\section{Waves with $k^2\neq0$: reduction to the Mathieu and Ince equations}

\subsection{Premises and reduction to one variable}

We use $\hbar=c=1$ and the metric $(+,-,-,-)$; the square of a four-vector is its Minkowski square. A particle of mass $m>0$ and charge $q$ moves in a prescribed classical potential $A^\alpha$, on which it does not act back. The potential is a smooth real function of a single phase,
\begin{equation}
qA^\alpha(x)=a^\alpha(\phi),\qquad \phi=k\cdot x,\qquad k\cdot a=0,
\end{equation}
with a constant real four-vector $k$. For $k^2\neq0$ the last condition is a choice of gauge, since a part $f(\phi)k^\alpha$ of $a^\alpha$ is the gradient of $\int f\,d\phi$ and can be removed. A spinless particle obeys the Klein--Gordon equation
\begin{equation}
(\Pi^2-m^2)\Phi=0,\qquad \Pi_\alpha=i\partial_\alpha-a_\alpha .
\end{equation}
Translations orthogonal to $k$ leave the potential unchanged, so we seek solutions
\begin{equation}
\Phi=e^{-ip\cdot x}F(\phi),\qquad p^2=m^2,
\end{equation}
labelled by a real momentum $p$ with $p^0>0$. On such a function $\Pi$ acts as $p-a+ik\,d/d\phi$ applied to $F$. With a prime for $d/d\phi$, two applications give
\begin{equation}
\Pi^2\Phi=e^{-ip\cdot x}\left[(p-a)^2F+2ik\cdot(p-a)F'-i(k\cdot a')F-k^2F''\right].
\end{equation}
Both $k\cdot a$ and $k\cdot a'$ vanish, and $(p-a)^2-m^2=a^2-2p\cdot a$. Hence
\begin{equation}\label{eq:F}
k^2F''-2isF'+UF=0,\qquad s=k\cdot p,\qquad U(\phi)=2p\cdot a-a^2 .
\end{equation}
For $k^2=0$ this equation is of first order. For $k^2\neq0$ the term $k^2F''$ remains, and there are two independent solutions for each $p$.

To remove the first derivative we put
\begin{equation}
F=e^{i\nu\phi}G,\qquad \nu=\frac{s}{k^2}.
\end{equation}
Then $F'=e^{i\nu\phi}(G'+i\nu G)$ and $F''=e^{i\nu\phi}(G''+2i\nu G'-\nu^2G)$. In Eq.~\eqref{eq:F} the terms in $G'$ cancel, and the constant terms add up to $-k^2\nu^2+2s\nu=k^2\nu^2$. The result is
\begin{equation}\label{eq:G}
G''+\left(\nu^2+\frac{U}{k^2}\right)G=0,\qquad \Phi=e^{-i\bar p\cdot x}G(\phi),\qquad \bar p=p-\nu k .
\end{equation}
The vector $\bar p$ is the part of $p$ orthogonal to $k$, that is, the conserved momentum belonging to the translation symmetry. For a periodic potential Eq.~\eqref{eq:G} is a Hill equation, a linear second-order equation with a real periodic coefficient.

The sign of $k^2$ fixes the meaning of $\phi$. If $k^2>0$, there is a frame with $k=(\omega,0,0,0)$. There $\phi=\omega t$ and $a^0=0$, so the field is a uniform electric field that depends on time. If $k^2<0$, there is a frame with $k^0=0$, in which the field is static and $\phi$ is proportional to a spatial coordinate.

\subsection{Circular polarisation: the Mathieu equation}

Let $e_1$ and $e_2$ be constant real four-vectors with $e_i\cdot e_j=-\delta_{ij}$ and $k\cdot e_i=0$. We define $p_i=-p\cdot e_i$ for $i=1,2$, and write $p_1=p_T\cos\phi_0$, $p_2=p_T\sin\phi_0$ with $p_T\geq0$. A circularly polarised wave of dimensionless amplitude $\xi>0$ is
\begin{equation}\label{eq:circ}
a=m\xi\,(e_1\cos\phi+e_2\sin\phi).
\end{equation}
Here $a^2=-m^2\xi^2$ is constant and $p\cdot a=-m\xi p_T\cos(\phi-\phi_0)$, so that $U$ contains a single harmonic:
\begin{equation}\label{eq:Ucirc}
U=m^2\xi^2-2m\xi p_T\cos(\phi-\phi_0).
\end{equation}
With $z=(\phi-\phi_0)/2$ we have $d^2/d\phi^2=\tfrac14\,d^2/dz^2$, and Eq.~\eqref{eq:G} becomes the Mathieu equation
\begin{equation}\label{eq:mathieu}
\frac{d^2G}{dz^2}+(\lambda-2Q\cos2z)\,G=0,
\end{equation}
with the parameters
\begin{equation}\label{eq:lamQ}
\lambda=4\left(\nu^2+\frac{m^2\xi^2}{k^2}\right),\qquad Q=\frac{4m\xi p_T}{k^2}.
\end{equation}
For $p_T=0$ the periodic term vanishes, and $G=e^{\mp i\sqrt\lambda\,z}$ solves the equation at any amplitude $\xi$.

\subsection{Linear polarisation: the Whittaker--Hill and Ince equations}

For $a=m\xi e_1\cos\phi$ the square $a^2$ oscillates too, and $U$ contains two harmonics:
\begin{equation}
U=\tfrac12m^2\xi^2-2m\xi p_1\cos\phi+\tfrac12m^2\xi^2\cos2\phi .
\end{equation}
With $z=\phi/2$, Eq.~\eqref{eq:G} becomes the Whittaker--Hill equation
\begin{equation}\label{eq:WH}
\frac{d^2G}{dz^2}+(\theta_0+\theta_1\cos2z+\theta_2\cos4z)\,G=0,
\end{equation}
where
\begin{equation}
\theta_0=4\nu^2+\frac{2m^2\xi^2}{k^2},\qquad \theta_1=-\frac{8m\xi p_1}{k^2},\qquad \theta_2=\frac{2m^2\xi^2}{k^2}.
\end{equation}
The harmonic $\cos4z$ can be removed by a periodic factor. We put $G=w(z)\exp(-\tfrac14\beta\cos2z)$ with a constant $\beta$ and denote $d/dz$ by a subscript. Using $\sin^22z=(1-\cos4z)/2$, we find
\begin{equation}
G_{zz}=e^{-\frac14\beta\cos2z}\left[w_{zz}+\beta\sin2z\,w_z+\left(\beta\cos2z+\frac{\beta^2}{8}-\frac{\beta^2}{8}\cos4z\right)w\right].
\end{equation}
The terms in $\cos4z$ cancel in Eq.~\eqref{eq:WH} if $\beta^2=8\theta_2$. What remains is Ince's equation
\begin{equation}\label{eq:ince}
w_{zz}+\beta\sin2z\,w_z+(\eta-n\beta\cos2z)\,w=0,
\end{equation}
with $\eta=\theta_0+\beta^2/8$ and $(n+1)\beta=-\theta_1$. In terms of a square root $\kappa$ of $k^2$, taken positive for $k^2>0$,
\begin{equation}\label{eq:incepar}
\beta=\frac{4m\xi}{\kappa},\qquad n+1=\frac{2p_1}{\kappa},\qquad \eta=4\left(\nu^2+\frac{m^2\xi^2}{k^2}\right).
\end{equation}
Thus $\beta$ and $n+1$ are real for $k^2>0$ and imaginary for $k^2<0$.

Equation~\eqref{eq:ince} is the eigenvalue problem $Tw=\eta w$ of the operator $T=-d^2/dz^2-\beta\sin2z\,d/dz+n\beta\cos2z$. Writing the sine and cosine as exponentials gives
\begin{equation}
Te^{irz}=r^2e^{irz}+\frac\beta2(n-r)\,e^{i(r+2)z}+\frac\beta2(n+r)\,e^{i(r-2)z}.
\end{equation}
The Fourier coefficients of $w$ therefore obey a three-term recurrence. If $n$ is a non-negative integer, the upward coupling vanishes at $r=n$ and the downward coupling at $r=-n$. The harmonics $r=-n,-n+2,\dots,n$ then span an invariant space, and $n+1$ values of $\eta$ have finite trigonometric sums as solutions, the Ince polynomials.

These values of $\eta$ can be compared with the mass shell for $k^2>0$. A rescaling of the basis makes the finite matrix of $T$ symmetric, with the element $b_r=\tfrac12\beta\sqrt{(n+1)^2-(r+1)^2}$ between $r$ and $r+2$. By Gershgorin's theorem each eigenvalue satisfies $\eta\leq r^2+b_r+b_{r-2}$ for some $r$. The concavity of the square root and the inequality $\beta X\leq\beta^2/4+X^2$ then give
\begin{equation}
\eta\leq r^2+\beta\sqrt{(n+1)^2-r^2-1}\leq(n+1)^2+\frac{\beta^2}{4}-1 .
\end{equation}
In the frame $k=(\omega,0,0,0)$, with $e_1$ and $e_2$ along the first two axes, we have $\nu=p^0/\omega$, and Eq.~\eqref{eq:incepar} gives instead
\begin{equation}
\eta=(n+1)^2+\frac{\beta^2}{4}+\frac{4(m^2+p_2^2+p_3^2)}{\omega^2}.
\end{equation}
The two relations are incompatible. For timelike $k$, a particle of real momentum is therefore described by solutions of Eq.~\eqref{eq:ince} other than the Ince polynomials.

\subsection{The spin term of the Dirac equation}

Let the matrices $\gamma^\alpha$ satisfy $\{\gamma^\alpha,\gamma^\delta\}=2g^{\alpha\delta}$. The Dirac equation $(\gamma\cdot\Pi-m)\Psi=0$ is solved by $\Psi=(\gamma\cdot\Pi+m)\chi$ whenever $[(\gamma\cdot\Pi)^2-m^2]\chi=0$. From $[\Pi_\alpha,\Pi_\delta]=-i(k_\alpha a'_\delta-k_\delta a'_\alpha)$ and $k\cdot a'=0$ it follows that $(\gamma\cdot\Pi)^2=\Pi^2-i(\gamma\cdot k)(\gamma\cdot a')$. For $\chi=e^{-ip\cdot x}F$ with a spinor $F$, Eq.~\eqref{eq:F} is thus replaced by
\begin{equation}
k^2F''-2isF'+\left[U+i(\gamma\cdot k)(\gamma\cdot a')\right]F=0 .
\end{equation}
For linear polarisation the added term is $-im\xi\sin\phi\,M_1$, where $M_i=(\gamma\cdot k)(\gamma\cdot e_i)$. The constant matrix $M_1$ is traceless and has $M_1^2=k^2$, so it is diagonalisable with eigenvalues $\tau\kappa$, $\tau=\pm1$. Taking $F$ along one of its eigenvectors and repeating the substitutions above, we obtain Ince's equation with one more term,
\begin{equation}
w_{zz}+\beta\sin2z\,w_z+(\eta-n\beta\cos2z-i\tau\beta\sin2z)\,w=0 .
\end{equation}
For circular polarisation both $M_1$ and $M_2$ occur. They anticommute and are invertible for $k^2\neq0$, so they have no common eigenvector, and no constant spinor makes the spin term a scalar. The remaining sections concern the Klein--Gordon equation.

\subsection{Bands and gaps}

Equations~\eqref{eq:mathieu} and \eqref{eq:WH} have real coefficients of period $\pi$ in $z$. Let $G_1$ and $G_2$ be the solutions whose initial values $(G,G_z)$ at $z=0$ are $(1,0)$ and $(0,1)$. The matrix that carries $(G,G_z)$ through one period is real, and its determinant is $1$ because the Wronskian is constant. Its eigenvalues can therefore be written $e^{\mp i\pi\mu}$, with
\begin{equation}
\cos\pi\mu=\Delta=\tfrac12\left[G_1(\pi)+G_{2,z}(\pi)\right].
\end{equation}
An eigenvector gives a Floquet solution, an exponential times a function of period $\pi$:
\begin{equation}\label{eq:floquet}
G=e^{-i\mu z}\sum_{j=-\infty}^{\infty}c_je^{-2ijz}.
\end{equation}
By Eq.~\eqref{eq:G}, $\Phi$ is then $e^{-iP\cdot x}$ times a periodic function of $\phi$, with the quasi-momentum
\begin{equation}\label{eq:P}
P=\bar p+\tfrac12\mu k .
\end{equation}

If $|\Delta|<1$, the exponent $\mu$ is real and all solutions are bounded; such parameters form a stability band. If $|\Delta|>1$, then $\mu=N\pm i\sigma$ with an integer $N$ and $\sigma>0$, so that one Floquet solution grows and the other decays; such parameters form a gap. At the edges, $\Delta=\pm1$, a solution is periodic or antiperiodic. We regard the constant term, $\lambda$ or $\theta_0$, as the eigenvalue. By the oscillation theorem for Hill's equation, the gap of order $N\geq1$ lies between the two edges that merge at $N^2$ when the periodic terms are switched off, and the region below the lowest edge is a gap of order $N=0$. The exponent is defined up to its sign and the addition of even integers. We choose $N<|\mu|<N+1$ between the gaps $N$ and $N+1$, with the sign of $\nu$, so that $\mu\to2\nu$ and $P\to p$ as $\xi\to0$.

For $k^2<0$ the growth in a gap is spatial, and no bounded solution with the given $\bar p$ exists. For $k^2>0$ it is growth in time. The constant Wronskian $i(G^*G_z-GG_z^*)$ is then proportional to the charge density in the frame $k=(\omega,0,0,0)$. In a gap the eigenvalues $e^{\mp i\pi\mu}$ are real and distinct, so each Floquet solution can be chosen real and has zero charge. A solution of nonzero charge must contain both, and its amplitude grows as $e^{\Gamma t}$ with
\begin{equation}\label{eq:Gamma}
\Gamma=\tfrac12\sigma\omega .
\end{equation}

For the Mathieu equation, insertion of Eq.~\eqref{eq:floquet} gives
\begin{equation}\label{eq:rec}
\left[\lambda-(\mu+2j)^2\right]c_j=Q\,(c_{j-1}+c_{j+1}).
\end{equation}
The coefficients of a smooth periodic function decay as $j\to\pm\infty$. For $Q\neq0$, dividing the equations with $j\geq0$ by $c_j$ and selecting the decaying solution expresses $c_0/c_{-1}$ as the continued fraction
\begin{equation}\label{eq:R}
R(\mu)=\frac{Q}{\lambda-\mu^2-QR(\mu+2)} .
\end{equation}
The equations with $j\leq-1$ give in the same way $c_{-1}/c_0=R(2-\mu)$. The exponent is therefore a root of
\begin{equation}\label{eq:char}
R(\mu)\,R(2-\mu)=1 .
\end{equation}
In a gap of odd order we may shift $\mu$ to $1+i\sigma$, which makes the two factors complex conjugates. The conditions become
\begin{equation}\label{eq:odd}
|R(1+i\sigma)|=1\quad\text{in the gap},\qquad R(1)=\pm1\quad\text{at its edges}.
\end{equation}

The width of a gap follows in closed form for $Q\to0$ at fixed $N\geq1$. Put $\mu=N+\delta$ with small $\delta$ and take $\lambda$ near $N^2$. Two brackets in Eq.~\eqref{eq:rec} are small, namely $\lambda-N^2-2N\delta$ for $j=0$ and $\lambda-N^2+2N\delta$ for $j=-N$. Those for $j=-l$ with $0<l<N$ tend to $N^2-(N-2l)^2=4l(N-l)$. Eliminating these intermediate coefficients one after another couples $c_0$ to $c_{-N}$ with the strength
\begin{equation}\label{eq:V}
V_N=\frac{Q^N}{\prod_{l=1}^{N-1}4l(N-l)}=\frac{Q^N}{4^{N-1}[(N-1)!]^2}.
\end{equation}
The elimination of all coefficients other than these two also replaces $N^2$ by $\lambda_N=N^2+O(Q^2)$. The shift is the same in both equations, because at $\delta=0$ the recurrence is symmetric under $j\to-N-j$. To leading order we are left with
\begin{equation}
(\lambda-\lambda_N-2N\delta)\,c_0=V_Nc_{-N},\qquad(\lambda-\lambda_N+2N\delta)\,c_{-N}=V_Nc_0,
\end{equation}
whose determinant vanishes for $4N^2\delta^2=(\lambda-\lambda_N)^2-V_N^2$. Thus $\delta$ is imaginary for $|\lambda-\lambda_N|<|V_N|$. To leading order in $Q$, the width of the gap in $\lambda$ and the value of $\sigma$ at its centre are
\begin{equation}\label{eq:width}
\Delta\lambda=2|V_N|,\qquad\sigma_{\max}=\frac{|V_N|}{2N}.
\end{equation}

\subsection{The Volkov solution as a singular limit}

Let $s\neq0$. Setting $k^2=0$ in Eq.~\eqref{eq:F} and integrating gives the Volkov solution
\begin{equation}\label{eq:volkov}
F_V=e^{-iS},\qquad S(\phi)=\int_0^\phi y\,d\phi,\qquad y=\frac{U}{2s}.
\end{equation}
We now let $k^2\to0$ at fixed $s$ and $U(\phi)$. The limit is singular because $k^2$ multiplies the highest derivative. Already for $U=0$ the solutions are $1$ and $e^{2i\nu\phi}$, and the second has no limit, since $|\nu|\to\infty$.

To separate the slow solution from the fast one, we define amplitudes $u$ and $v$ by
\begin{equation}
F=u\,e^{-iS}+v\,e^{i(S+2\nu\phi)},\qquad F'=2i\nu\,v\,e^{i(S+2\nu\phi)}.
\end{equation}
The derivative of the first expression must equal the second, and Eq.~\eqref{eq:F} reads $F''-2i\nu F'+2\nu yF=0$. Solving these two conditions for $u'$ and $v'$ yields
\begin{equation}\label{eq:uv}
u'=-iy\,v\,e^{i\vartheta},\qquad v'=iy\,u\,e^{-i\vartheta},\qquad\vartheta=2\nu\phi+2S .
\end{equation}
No term has been dropped, and $F_V$ corresponds to constant values $u=1$, $v=0$. The ratio of the coupling $y$ to the rate of the phase $\vartheta$ is
\begin{equation}
\rho=\frac{y}{\vartheta'}=\frac{\varepsilon}{4+2\varepsilon},\qquad\varepsilon=\frac{k^2U}{(k\cdot p)^2}.
\end{equation}
We assume $|\varepsilon|\leq1$, so that $\vartheta'$ does not vanish and the maximum $\rho_m$ of $|\rho|$ is at most $\tfrac12$. The combinations $\tilde u=u+\rho v e^{i\vartheta}$ and $\tilde v=v+\rho u e^{-i\vartheta}$ are chosen so that the terms of first order in $y$ cancel on differentiation:
\begin{equation}\label{eq:tilde}
\tilde u'=i\rho y\,u+\rho'v\,e^{i\vartheta},\qquad\tilde v'=-i\rho y\,v+\rho'u\,e^{-i\vartheta}.
\end{equation}

Write $W=(u,v)$ and $\tilde W=(\tilde u,\tilde v)$, with the norm $\|W\|=|u|+|v|$. The definitions give $\|\tilde W-W\|\leq\rho_m\|W\|$, and hence $\|W\|\leq\|\tilde W\|/(1-\rho_m)$. Equation~\eqref{eq:tilde} then implies $\|\tilde W'\|\leq J'\|\tilde W\|$, where
\begin{equation}
J(\phi)=\frac{1}{1-\rho_m}\int_0^\phi\left(|\rho'|+|\rho y|\right)d\phi,\qquad\phi\geq0 .
\end{equation}
Take the solution with $F(0)=1$ and $F'(0)=0$, for which $W(0)=(1,0)$ and $\|\tilde W(0)\|\leq1+\rho_m$. Gr\"onwall's inequality gives $\|\tilde W\|\leq(1+\rho_m)e^J$ and $\|\tilde W-\tilde W(0)\|\leq(1+\rho_m)(e^J-1)$. Adding the bounds on the three differences $W-\tilde W$, $\tilde W-\tilde W(0)$ and $\tilde W(0)-W(0)$, we obtain
\begin{equation}\label{eq:bound}
|F-F_V|\leq\|W-W(0)\|\leq\frac{1+\rho_m}{1-\rho_m}\,e^{J}-1 .
\end{equation}
Since $|\rho|\leq|\varepsilon|/2$ and $|\rho'|\leq|\varepsilon'|$, the right-hand side is small under the conditions
\begin{equation}\label{eq:cond}
|k^2U|\ll(k\cdot p)^2,\qquad\int_0^\phi|\varepsilon'|\,d\phi\ll1,\qquad\frac{|k^2|}{|k\cdot p|^3}\int_0^\phi U^2\,d\phi\ll1 .
\end{equation}
The first compares $k^2$ times the field terms with $(k\cdot p)^2$; the other two restrict the length of the interval. On any fixed interval all three are met as $k^2\to0$, and $F\to F_V$ with an error of order $k^2$.

The first correction to the phase follows from the same equations. On a fixed interval $\rho$, $\rho'$ and $v$ are of order $k^2$. Up to terms of order $(k^2)^2$ we therefore have $u=\tilde u$, $\tilde u'=i\rho y\tilde u$ and $\rho y=k^2U^2/(8s^3)$, so that
\begin{equation}
u\,e^{-iS}=\exp\left[-i\int_0^\phi\left(\frac{U}{2s}-\frac{k^2U^2}{8s^3}\right)d\phi\right]+O\big((k^2)^2\big).
\end{equation}
With $\langle\cdot\rangle$ denoting the average over a period, the mean phase advance of this slow component corresponds to the quasi-momentum
\begin{equation}\label{eq:P1}
P_1=P_V-\frac{k^2\langle U^2\rangle}{8s^3}\,k,\qquad P_V=p+\frac{\langle U\rangle}{2s}\,k,
\end{equation}
where $P_V$ is the Volkov value. The difference produces a phase that grows in proportion to $\phi$, and the third condition in Eq.~\eqref{eq:cond} keeps this phase small.

In a gap the approximation cannot hold for all $\phi$, however small $\varepsilon$ is. The solution chosen above has $G=1$ and $G'=-i\nu$ at $\phi=0$. Its Wronskian with $G^*$ is nonzero, so it contains the growing Floquet solution, whereas $|F_V|=1$.

\subsection{Rotating electric field at the antinode of a standing wave}

Two counter-propagating circularly polarised waves with the vector potentials $\tfrac12A_0\big(\cos\omega(t\mp x_3),\sin\omega(t\mp x_3),0\big)$ add up to
\begin{equation}
\mathbf A=A_0\cos\omega x_3\;(\cos\omega t,\sin\omega t,0).
\end{equation}
The magnetic field is proportional to $\sin\omega x_3$ and vanishes at the antinode $x_3=0$. The electric field $-\partial_t\mathbf A$ there has the constant magnitude $\mathcal E_0=\omega|A_0|$ and rotates at the frequency $\omega$. We define the model by extending this antinode field to all space. Its potential is Eq.~\eqref{eq:circ} with $m\xi=qA_0$ and $k=(\omega,0,0,0)$, so that $k^2=\omega^2$. With $E=(m^2+p_T^2+p_3^2)^{1/2}$ we have $s=\omega E$, and Eqs.~\eqref{eq:lamQ} and \eqref{eq:P} give
\begin{equation}
\lambda=\frac{4(E^2+m^2\xi^2)}{\omega^2},\qquad Q=\frac{4m\xi p_T}{\omega^2},\qquad P^0=\tfrac12\mu\omega,\qquad\varepsilon=\frac{U}{E^2}.
\end{equation}
In the gap of order $N$, therefore, $2\,\mathrm{Re}\,P^0=N\omega$: the quasi-energies of the positive- and negative-frequency solutions differ by $N$ quanta of the field.

These resonances have a threshold. The term $2Q\cos2z$ is bounded by $2Q$, so by the min--max principle the edges of gap $N$ lie within $2Q$ of $N^2$. A point inside that gap thus has $\lambda-2Q<N^2$. On the other hand,
\begin{equation}
\lambda-2Q=\frac{4\left[m^2+p_3^2+(p_T-m\xi)^2\right]}{\omega^2}\geq\frac{4m^2}{\omega^2}.
\end{equation}
A gap can therefore be reached only if $N\omega>2m$.

For the numbers we take a spinless model particle with the mass of the electron and $p_3=0$. We assume the model parameters $\omega=0.5\,m$, which is 255 keV, and $\xi=0.2$, so that $|q|\mathcal E_0=0.10\,m^2$. Then
\begin{equation}
\lambda=16.64+16.0\,(p_T/m)^2,\qquad Q=3.20\,p_T/m .
\end{equation}

At $p_T=0.5\,m$ the parameters are $\lambda=20.64$ and $Q=1.60$. Since $4^2+2Q<\lambda<5^2-2Q$, this momentum lies in the band between the fourth and fifth gaps, and the corresponding root of Eq.~\eqref{eq:char} is $\mu=4.53590$. The quasi-energy is $P^0=1.13398\,m$, while the free energy is $E=1.11803\,m$. From Eq.~\eqref{eq:Ucirc}, $\langle U\rangle=m^2\xi^2$ and $\langle U^2\rangle=m^4\xi^4+2m^2\xi^2p_T^2$, so Eq.~\eqref{eq:P1} gives
\begin{equation}
P_V^0=E+\frac{m^2\xi^2}{2E}=1.13592\,m,\qquad P_1^0=P_V^0-\frac{\langle U^2\rangle}{8E^3}=1.13399\,m .
\end{equation}
The maximum of $|\varepsilon|$ is 0.192. The Volkov phase departs from the Floquet phase by $2\pi(P_V^0-P^0)/\omega=0.0245$ rad per period, which adds up to one radian in 41 periods.

The transverse momentum $p_T$ is varied in the figure within this band, at fixed $\omega=0.5\,m$, $\xi=0.2$ and $p_3=0$, and the shift of the quasi-energy from the free energy $E$ is shown for the root of Eq.~\eqref{eq:char} and for the two approximations. The Volkov value $P_V^0$ lies too high, by an amount that grows with $p_T$. The correction of first order in $k^2$ removes nearly all of this difference, so that $P_1^0$ can hardly be told from the Floquet result on this scale.

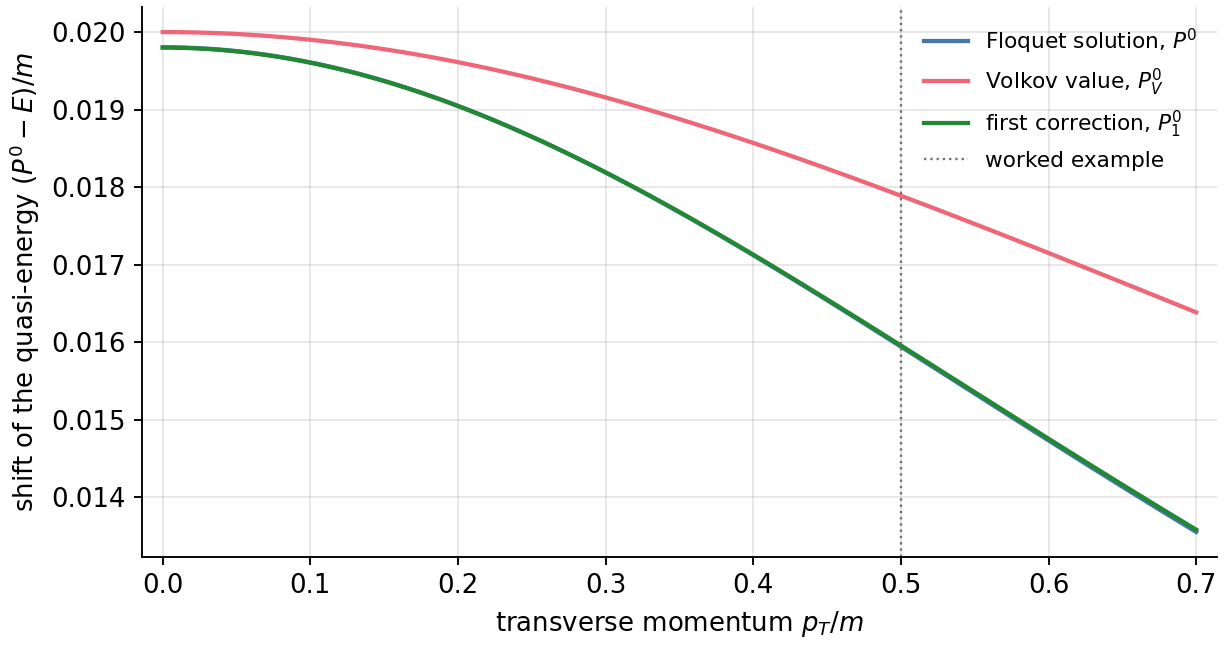

The threshold condition requires $N>4$, so the lowest accessible gap is the fifth. By Eq.~\eqref{eq:odd} its edges lie at
\begin{equation}
p_T=0.727708\,m\qquad\text{and}\qquad p_T=0.727748\,m,
\end{equation}
which is a momentum interval of 20.3 eV. At its midpoint $Q=2.33$, and Eqs.~\eqref{eq:odd} and \eqref{eq:Gamma} give the growth rate $\Gamma=5.86$ eV. The leading-order formulas \eqref{eq:V} and \eqref{eq:width} give $\Gamma=\omega V_5/20=5.93$ eV. The maximum of $|\varepsilon|$ at this momentum is 0.216, close to its value at the point in the band. Yet the amplitude of a charged mode of the model now grows by a factor $e$ every $1/(\pi\sigma)=6935$ periods, while the Volkov solution keeps a constant modulus.